Dear colleague,

Suppose your etch rate drifts as the deposit on the chamber wall grows, and a run-to-run controller, tuned for least mean-square error, holds it near target. What happens when one thing changes? I take five changes in turn: the deposit grows faster, the noise rises, the rate responds differently to power, you measure every second run, and you clean the wall. For each I argue the sign and size of the effect first and then calculate it for a model chamber.

## The chamber and the controller

Number the runs by $n$. Let $y_n$ be the measured etch rate and $u_n$ the source power. I assume that the deposit thickens by the same amount in every run, and that the rate is linear in both deposit thickness and power:

$$y_n=a+nd+bu_n+e_n. \tag{1}$$

Here $a$ is the intercept for a clean wall, $b>0$ is the process gain, and $d$ is the drift per run, negative if the deposit slows the etch. The noise $e_n$ is white: it has zero mean and variance $s^2$ and is uncorrelated between runs. It includes the scatter of the measurement, so all errors below are errors of the measured rate. I also assume that (1) holds at every power the controller requests.

The controller works with a target rate $T$ and a stored gain $b_0>0$, which need not equal $b$. After each run it updates an exponentially weighted moving average (EWMA) of the apparent intercept, with weight $0<L\le 1$, and sets the next power:

$$\hat a_n=L\,(y_n-b_0u_n)+(1-L)\,\hat a_{n-1},\qquad u_{n+1}=\frac{T-\hat a_n}{b_0}.$$

Call the error $x_n=y_n-T$. Since $b_0u_n=T-\hat a_{n-1}$, the update reduces to $\hat a_n=\hat a_{n-1}+Lx_n$, and the power changes by $u_{n+1}-u_n=-Lx_n/b_0$. Taking the difference of (1) between successive runs then gives

$$x_{n+1}=(1-k)\,x_n+d+e_{n+1}-e_n,\qquad k=\frac{Lb}{b_0}. \tag{2}$$

The loop gain $k$ is the fraction of an error that the next power step removes.

## Offset, variance and the best weight

Averaging (2) over the noise and solving the recursion, we get

$$\langle x_n\rangle=\frac dk+\left(\langle x_0\rangle-\frac dk\right)(1-k)^n. \tag{3}$$

The transient dies away for $0<k<2$, and by steady state I mean what remains afterwards. The rate then sits off target by the **offset** $d/k$. To keep pace with the drift, the power has to move by $-d/b$ per run on average. The controller moves it by $-L/b_0$ times the error, so the mean error has to be $b_0d/(Lb)=d/k$.

For the scatter, write $x_n=z_n+e_n$. Equation (2) becomes

$$z_{n+1}=(1-k)\,z_n+d-ke_n. \tag{4}$$

For a fixed starting power, the random part of $z_n$ comes from earlier runs and is uncorrelated with $e_n$. The steady variance $v$ of $z_n$ therefore obeys $v=(1-k)^2v+k^2s^2$, so $v=ks^2/(2-k)$. The variance of the rate is $V=v+s^2=2s^2/(2-k)$. Adding the squared offset gives the steady mean-square error,

$$M(k)=\frac{2s^2}{2-k}+\frac{d^2}{k^2}. \tag{5}$$

A larger $k$ shrinks the offset but feeds more noise back into the power. The derivative is

$$\frac{dM}{dk}=\frac{2s^2}{k^3}\left[\frac{k^3}{(2-k)^2}-\frac{d^2}{s^2}\right].$$

The first term in the bracket rises monotonically from zero to infinity on $0<k<2$. For $d\ne0$ and $s>0$ there is thus a single minimum, at the root $k_*$ of

$$\frac{k_*^3}{(2-k_*)^2}=\frac{d^2}{s^2}. \tag{6}$$

The best weight is $L_*=k_*b_0/b$. If this exceeds 1, the best permitted weight is $L=1$, because $M$ falls all the way up to $k_*$.

Two consequences of (6) will do most of the reasoning. First, the squared offset at the optimum is $s^2k_*/(2-k_*)^2$. The least error, and the share $f$ of it that the offset contributes, are therefore

$$M(k_*)=s^2\,\frac{4-k_*}{(2-k_*)^2},\qquad f=\frac{k_*}{4-k_*}. \tag{7}$$

Second, logarithmic differentiation of (6) gives the sensitivity of the optimum to the ratio $r=|d|/s$:

$$\eta=\frac{\partial\ln k_*}{\partial\ln r}=\frac{2(2-k_*)}{6-k_*}. \tag{8}$$

This exponent is below 2/3 and falls as $k_*$ rises.

## The baseline

For the model chamber I assume a drift of −0.002 nm/s per run, a noise standard deviation of 0.02 nm/s, and gains $b=b_0$ of 0.004 nm/(s W). All numbers below belong to this model. I write $\kappa$ for its optimal loop gain and $M_0$ for its least mean-square error, and from here on $f$ and $\eta$ take their baseline values.

Equation (6) gives $\kappa$ = 0.306, which is also the best weight. The offset is −0.00653 nm/s, the standard deviation of the rate is 0.0217 nm/s, and $\sqrt{M_0}$ is 0.0227 nm/s. The mean power climbs by 0.500 W per run. The offset's share is $f$ = 0.0829, and the exponent is $\eta$ = 0.595.

Each change starts from this baseline. "Held" means that you leave $L$ alone, and "retuned" means that you set it to its new optimum.

## 1. The deposit grows twice as fast

**Reasoning.** The variance does not contain $d$, so with the weight held the scatter stays as it was. The offset doubles and its square quadruples, which gives

$$M/M_0=4f+(1-f)=1+3f.$$

The larger offset calls for a larger weight. A constant exponent would raise $k_*$ by the factor $2^\eta$. Because the exponent falls on the way, the true factor is smaller than that. It is therefore below 2, and retuning cannot bring the offset back to its baseline size.

**Calculation.** With the weight held, the offset becomes −0.0131 nm/s and $M$ rises by 24.9 percent. Solving (6) again gives $k_*$ = 0.457, a factor of 1.49 against the bound $2^\eta$ = 1.51. After retuning, the offset is −0.00876 nm/s and $M$ lies 15.6 percent above $M_0$.

## 2. The noise doubles

**Reasoning.** Now $s$ becomes $2s$. The offset does not contain $s$ and stays put, while the variance quadruples:

$$M/M_0=f+4(1-f)=4-3f.$$

This exceeds the result for doubled drift whenever $f<1/2$, as it is here. Since $r$ is halved, the best weight falls. The exponent grows on the way but stays below 2/3, so the factor on $k_*$ lies between $2^{-2/3}$ and $2^{-\eta}$. Retuning will therefore enlarge the offset in exchange for less scatter.

**Calculation.** With the weight held, $M/M_0$ is 3.75. The new optimum is $k_*$ = 0.201, a factor of 0.656, between the bounds 0.630 and 0.662. Retuning moves the offset to −0.00996 nm/s and lowers $M/M_0$ to 3.65. It recovers 3.8 percent of the increase, whereas for doubled drift it recovered 37 percent.

## 3. The process gain halves or doubles

**Reasoning.** Let $b$ change while $d$, $s$ and the stored $b_0$ stay fixed. The gain enters (5) through $k$, so this acts like a change of weight by the same factor. A lower gain gives a larger offset and less scatter, and a higher gain does the reverse. Both raise $M$, because we start at its minimum. For the size, eliminate $d^2$ from (5) by means of (6) and factorise:

$$M(k)-M_0=\frac{s^2(k-\kappa)^2}{(2-\kappa)^2}\left[\frac{2}{2-k}+\frac{2k+\kappa}{k^2}\right].$$

Putting $k=\kappa/2$ and $k=2\kappa$, the latter for $\kappa<1$, and using (7), we find

$$\frac{M(\kappa/2)}{M_0}=(1+f)^2,\qquad \frac{M(2\kappa)}{M_0}=1+f\left(\frac54+\frac{\kappa}{1-\kappa}\right).$$

Retuning removes the whole loss, provided the weight that restores $k=\kappa$ does not exceed 1.

**Calculation.** Halving $b$ doubles the offset to −0.0131 nm/s, lowers the standard deviation to 0.0208 nm/s, and raises $M$ by 17.3 percent. Doubling $b$ halves the offset to −0.00327 nm/s, raises the standard deviation to 0.0240 nm/s, and raises $M$ by 14.0 percent. In this model the loss of gain costs more. The restoring weights are 0.612 and 0.153, both permitted. With the weight held, the loop reaches its stability limit $k=2$ when the gain has grown by a factor of 6.53.

## 4. You measure every second run

**Reasoning.** Let the controller update after each measured run and hold the power for the next two, of which the second is measured. For a skipped run, $y_n$ means the rate that a measurement would have returned. The measured runs obey (2) with drift $2d$, so their offset is $2d/k$. The skipped run before each has the same power and one run less of drift, so its offset is $2d/k-d$. The effect should thus resemble a doubled drift but be milder.

Both runs have the variance $V$, since their common power was fixed before either noise term occurred. Averaging the two mean-square errors gives

$$M_2(k)=\frac{2s^2}{2-k}+d^2\left(\frac4{k^2}-\frac2k+\frac12\right).$$

With the weight held, $M_2/M_0=1+f\,[1+(2-\kappa)^2/2]$, which lies between $1+f$ and $1+3f$. Setting the derivative of $M_2$ to zero replaces (6) by

$$\frac{k^3}{(2-k)^2}=(4-k)\,\frac{d^2}{s^2}.$$

The factor $4-k$ lies between 1 and 4, so the new optimum lies between the baseline optimum and that for doubled drift.

**Calculation.** With the weight held, the offset averaged over all runs is −0.0121 nm/s and the mean-square error rises by 20.2 percent. Retuning to $L$ = 0.442 reduces the rise to 12.5 percent.

Compared with the baseline, a halved or doubled gain only slides the curve of steady mean-square error against weight along the logarithmic $L$ axis, whereas a doubled drift or measuring every second run also lifts its minimum above $M_0$. The plot shows these curves with the noise fixed at $s$ = 0.02 nm/s and the stored gain at $b_0$ = 0.004 nm/(s W). Holding the weight keeps you on the vertical line at $L$ = 0.306, and retuning takes you to the bottom of each curve.

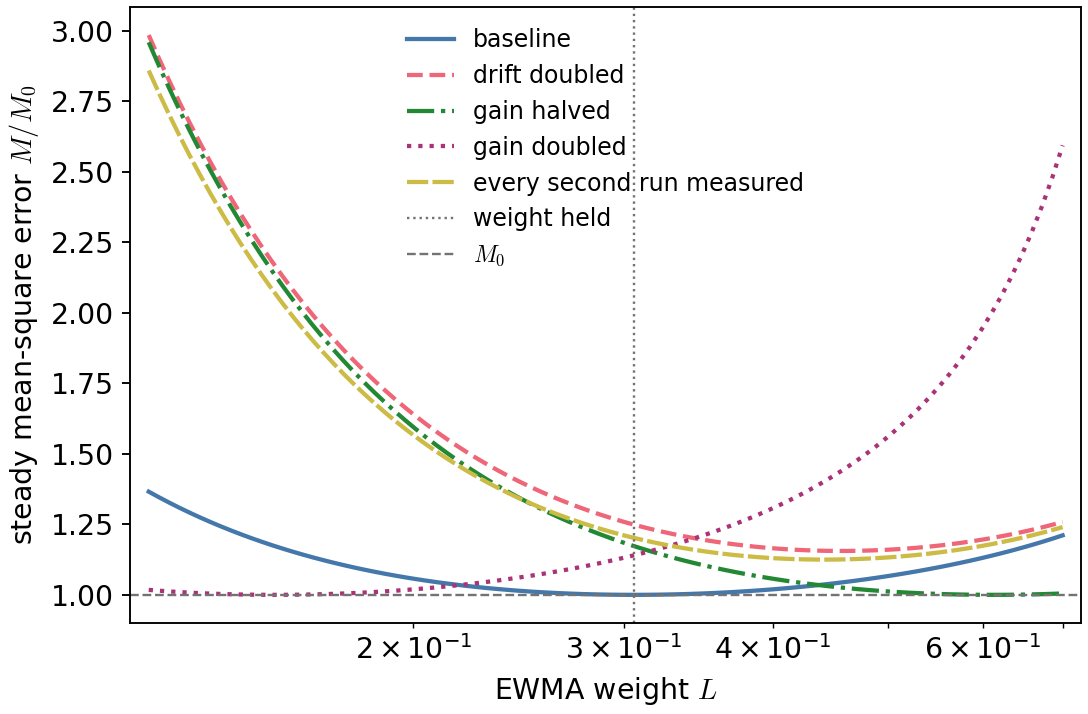

The table collects the steady-state results so far.

| Change | Offset relative to baseline, held | $M/M_0$, held | Best $L$ | $M/M_0$, retuned |
|---|---|---|---|---|
| None | 1 | 1 | 0.306 | 1 |
| Drift doubled | 2 | 1.25 | 0.457 | 1.16 |
| Noise doubled | 1 | 3.75 | 0.201 | 3.65 |
| Gain halved | 2 | 1.17 | 0.612 | 1 |
| Gain doubled | 1/2 | 1.14 | 0.153 | 1 |
| Every second run measured | 1.85 | 1.20 | 0.442 | 1.12 |

## 5. You clean the wall

**Reasoning.** Suppose the loop is in its steady state after $P$ runs of deposition. A clean restores the intercept $a$, the deposit then grows as before, and the controller keeps its estimate. The power is still set to make up for a deposit that has gone, so for $d<0$ the rate jumps upward. The step is $-Pd$. Counting $n$ from the first run after the clean, (3) gives

$$\langle x_n\rangle=\frac d\kappa-Pd\,(1-\kappa)^n.$$

For $P\kappa>1$ the first mean error has the opposite sign to the steady offset. With $\kappa<1$ this curve crosses zero at $n=-\ln(P\kappa)/\ln(1-\kappa)$. The step is not random and leaves the variance unchanged. Summing two geometric series gives the extra squared error from this one clean:

$$\sum_{n=0}^{\infty}\left(\langle x_n\rangle^2-\frac{d^2}{\kappa^2}\right)=d^2\left[\frac{P^2}{\kappa(2-\kappa)}-\frac{2P}{\kappa^2}\right].$$

**Calculation.** For an assumed $P$ of 100 runs, the first mean error is 0.193 nm/s above target, and the zero crossing lies at $n$ = 9.36. The extra squared error is 133 times $M_0$, more than the steady error summed over all $P$ runs. You can cancel the step by shifting the estimate $\hat a$ by $-b_0Pd/b$ at the clean, which lowers the power by 50 W.

## Telling the causes apart

A doubled drift and a halved gain both double the offset, and both double the mean power ramp $-d/b$. They differ in the correlation between successive errors, taken as an average over the noise in the steady state, with every run measured. From (4), the covariance of $x_{n+1}$ and $x_n$ is $(1-k)v-ks^2=-ks^2/(2-k)$. Dividing by $V$ gives the correlation coefficient

$$\rho=-\frac k2.$$

A faster drift leaves $\rho$ at its baseline value of −0.153, whereas a halved gain moves it to −0.0765. The steady mean, variance and correlation, all understood as expectation values over the noise, thus determine the three parameters: $k=-2\rho$, $d=k\langle x\rangle$ and $s^2=(2-k)V/2$. With these values of $d$ and $s$, (6) gives $k_*$, and the best weight for the changed chamber is the present weight times $k_*/k$, up to the limit $L=1$.